# How much trapped charge does a field plate screen?

## Problem

A GaN transistor has a 2DEG at the interface between GaN and an AlN barrier grown along the $c$ axis. SiN covers the barrier. After off-state stress, electrons are trapped at the SiN/AlN interface, in a strip of the drain access region. The on-resistance is then measured at a drain voltage low enough to treat the channel in the strip as grounded. Two structures are compared: one has a grounded field plate on the SiN above the whole strip, the other has no plate.

**Data**

| Quantity | Symbol | Value |
|---|---|---|
| AlN thickness | $t_b$ | 5 nm |
| SiN thickness | $t_d$ | 50 nm |
| Relative static permittivity of AlN, parallel to $c$ (compiled value, Feneberg 2013) | $\kappa_b$ | 9.21 |
| Relative permittivity of SiN (assumed) | $\kappa_d$ | 7 |
| Trapped electrons per area | $n_t$ | 5 × 10¹² cm⁻² |
| 2DEG density before trapping (assumed) | $n_{s0}$ | 2 × 10¹³ cm⁻² |
| Electron mobility (assumed, independent of density) | $\mu$ | 1000 cm²/(V s) |
| Length of the strip along the current | $\ell$ | 2 µm |
| On-resistance outside the strip, times device width (assumed) | $R_r$ | 2 Ω mm |

The values of $n_t$ and $n_{s0}$ are the same in all structures, so that the comparison isolates the screening of a given trapped charge.

**Find**

1. the loss of 2DEG density, $\Delta n_s$, with and without the plate;
2. the rise of the on-resistance in both cases;
3. the SiN thickness at which the plate would halve the loss of 2DEG density.

## Solution

### Premises and signs

The elementary charge $q$ is positive. A loss of 2DEG electrons counts as positive, so the density after trapping is $n_s=n_{s0}-\Delta n_s$. The $z$ axis points from the 2DEG to the plate, and $D$ is the $z$ component of the displacement field.

The model rests on these premises:

- The layers are uniform across the strip, and the changes in field are perpendicular to them. Fringing at the ends of the strip is left out.
- The 2DEG is a conducting sheet at the AlN/GaN interface, held at ground potential. The plate is grounded too.
- The trapped electrons form a sheet at the SiN/AlN interface.
- Polarisation charges and all other fixed charges are the same before and after trapping. The substrate is grounded.
- The dielectrics are linear, and the 2DEG is not emptied.

Let $\delta$ denote the value after trapping minus the value before. Fixed charges, spontaneous polarisation and built-in voltages cancel in this difference. What remains is the response to one added sheet of charge, $-qn_t$.

### Step 1: the two capacitances

Each layer has a capacitance per area:

$$C_b=\frac{\kappa_b\varepsilon_0}{t_b},\qquad C_d=\frac{\kappa_d\varepsilon_0}{t_d}.$$

Division by $q$ gives them in electrons per volt and area, which is convenient for sheet densities:

- $C_b/q$ = 1.02 × 10¹³ V⁻¹ cm⁻²
- $C_d/q$ = 7.74 × 10¹¹ V⁻¹ cm⁻²

### Step 2: potential of the trapped sheet

Let $\psi$ be the change in potential at the SiN/AlN interface. The potentials of the 2DEG and the plate do not change. The voltage across each layer therefore fixes its change in displacement:

$$\delta D_b=-C_b\psi,\qquad \delta D_d=C_d\psi.$$

Gauss's law at the trapped sheet says that the displacement above minus the displacement below equals the added charge:

$$\delta D_d-\delta D_b=-qn_t.$$

Inserting the two displacements gives

$$(C_b+C_d)\,\psi=-qn_t,\qquad \psi=-\frac{qn_t}{C_b+C_d}.$$

The numbers give $\psi$ = −0.456 V. The trapped sheet sees the two layers in parallel, because both lead to ground.

### Step 3: charge lost from the 2DEG

Below the 2DEG, the fixed charges are unchanged, and both the 2DEG and the substrate stay at ground. The change in field there is zero. Gauss's law at the 2DEG then gives its change in charge:

$$q\,\Delta n_s=\delta D_b=-C_b\psi.$$

With $\psi$ from Step 2, the result is

$$\boxed{\Delta n_s=\beta n_t,\qquad \beta=\frac{C_b}{C_b+C_d}=\frac{\kappa_b/t_b}{\kappa_b/t_b+\kappa_d/t_d}}$$

The plate carries the rest of the positive image charge, $q(1-\beta)n_t$. The two image charges add up to $qn_t$ and balance the trapped electrons.

For the given stack:

- $\beta$ = 0.929
- with the plate, $\Delta n_s$ = 4.65 × 10¹² cm⁻²
- image charge on the plate, divided by $q$: 3.53 × 10¹¹ cm⁻²

The plate takes less than a tenth of the image charge. The same voltage $|\psi|$ drops across both layers, so the change in field is 9.13 × 10⁵ V/cm in the AlN and 9.13 × 10⁴ V/cm in the SiN. The thin barrier couples the trapped sheet strongly to the 2DEG, while the thick SiN couples it weakly to the plate.

### Step 4: the structure without a plate

Without a plate, take the space above the trapped sheet to hold no conductor and no added charge, and let the change in field vanish far above. Then $\delta D_d=0$. Gauss's law at the trapped sheet gives $\delta D_b=qn_t$, and hence

$$\Delta n_s=n_t.$$

The loss is 5 × 10¹² cm⁻². The boxed formula has the same limit for $t_d\to\infty$, where $C_d\to0$ and $\beta\to1$.

### Step 5: an energy check

The division of charge also follows from the energy of the added field. Let the 2DEG carry the positive image charge $x$ per area, and the plate $Q-x$, with $Q=qn_t$. The energy per area is

$$U(x)=\frac{x^2}{2C_b}+\frac{(Q-x)^2}{2C_d}.$$

The 2DEG and the plate are connected through ground. By Thomson's theorem, charge moves between connected conductors until the field energy is least:

$$\frac{dU}{dx}=\frac{x}{C_b}-\frac{Q-x}{C_d}=0
\quad\Rightarrow\quad x=\frac{C_b}{C_b+C_d}\,Q.$$

The second derivative, $1/C_b+1/C_d$, is positive, so this is a minimum. It reproduces $\beta$. The condition $dU/dx=0$ also states that both layers carry the same voltage.

### Step 6: on-resistance

A strip with density $n_s$ has the sheet resistance $1/(q\mu n_s)$. Its resistance times the device width is

$$R_s(n_s)=\frac{\ell}{q\mu n_s}.$$

The unit of $1/(q\mu n_s)$ is V s/C = Ω, and the length $\ell$ makes the product a resistance times a width, in Ω mm.

Before trapping:

- sheet resistance: 312 Ω
- strip: $R_s(n_{s0})$ = 0.624 Ω mm
- total: $R_\text{on}=R_r+R_s(n_{s0})$ = 2.62 Ω mm

After trapping, the strip resistance rises by

$$\Delta R=R_s(n_{s0}-\Delta n_s)-R_s(n_{s0})
=R_s(n_{s0})\,\frac{\Delta n_s}{n_{s0}-\Delta n_s}.$$

The relative rise of the on-resistance is $\Delta R/R_\text{on}$, with $R_\text{on}$ taken before trapping.

| After trapping | No plate | Grounded plate |
|---|---|---|
| $\Delta n_s$ (cm⁻²) | 5 × 10¹² | 4.65 × 10¹² |
| $n_s$ (cm⁻²) | 1.50 × 10¹³ | 1.54 × 10¹³ |
| $R_s$ (Ω mm) | 0.832 | 0.813 |
| $\Delta R$ (Ω mm) | 0.208 | 0.189 |
| $\Delta R/R_\text{on}$ (%) | 7.93 | 7.20 |

To see what the plate saves, set $y=n_t/n_{s0}$. The rise is proportional to $y/(1-y)$ without the plate and to $\beta y/(1-\beta y)$ with it. The saved fraction of the rise is

$$s=1-\frac{\beta(1-y)}{1-\beta y}=\frac{1-\beta}{1-\beta y}.$$

Here $s$ = 9.20 %. It exceeds the charge fraction $1-\beta$ = 7.06 %, because resistance varies as $1/n_s$: each electron returned to a depleted strip lowers the resistance by more than it would at the initial density.

### Step 7: SiN thickness that halves the loss

The plate halves the loss when $\beta=1/2$, which requires $C_d=C_b$:

$$t_d^{(1/2)}=t_b\,\frac{\kappa_d}{\kappa_b}.$$

This gives 3.80 nm. The given SiN is more than ten times thicker. For a general fraction $p$ of the image charge on the plate, $1-\beta=p$ leads to

$$t_d=t_b\,\frac{\kappa_d}{\kappa_b}\,\frac{1-p}{p}.$$

At the thickness for $p=1/2$, the loss of density is 2.50 × 10¹² cm⁻², and the on-resistance rises by 3.40 %.

The SiN thickness $t_d$ is varied in the plot of the loss $\Delta n_s$, with $t_b$ = 5 nm, $n_t$ = 5 × 10¹² cm⁻² and both permittivities held fixed. With the plate, the loss passes through half of $n_t$ at $t_d^{(1/2)}$ and then levels off towards the value without a plate. At the given thickness of 50 nm it is already close to that limit.

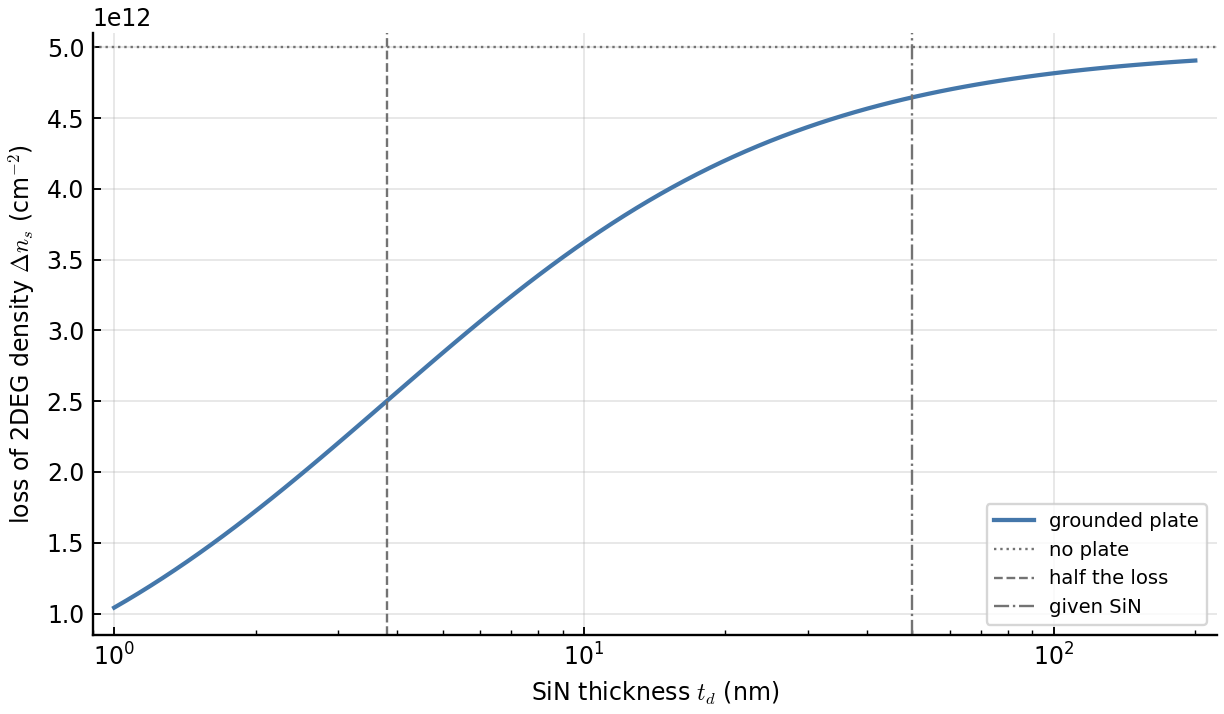

## Answers

1. The 2DEG loses 4.65 × 10¹² cm⁻² with the plate and 5 × 10¹² cm⁻² without it.
2. The on-resistance of the model device rises by 7.20 % with the plate and by 7.93 % without it.
3. The plate would halve the loss of density at a SiN thickness of 3.80 nm.

For a fixed trapped density, the ratio $C_d/C_b$ sets the screening. In this stack the ratio is 0.0760, so the grounded plate leaves most of the loss in the 2DEG.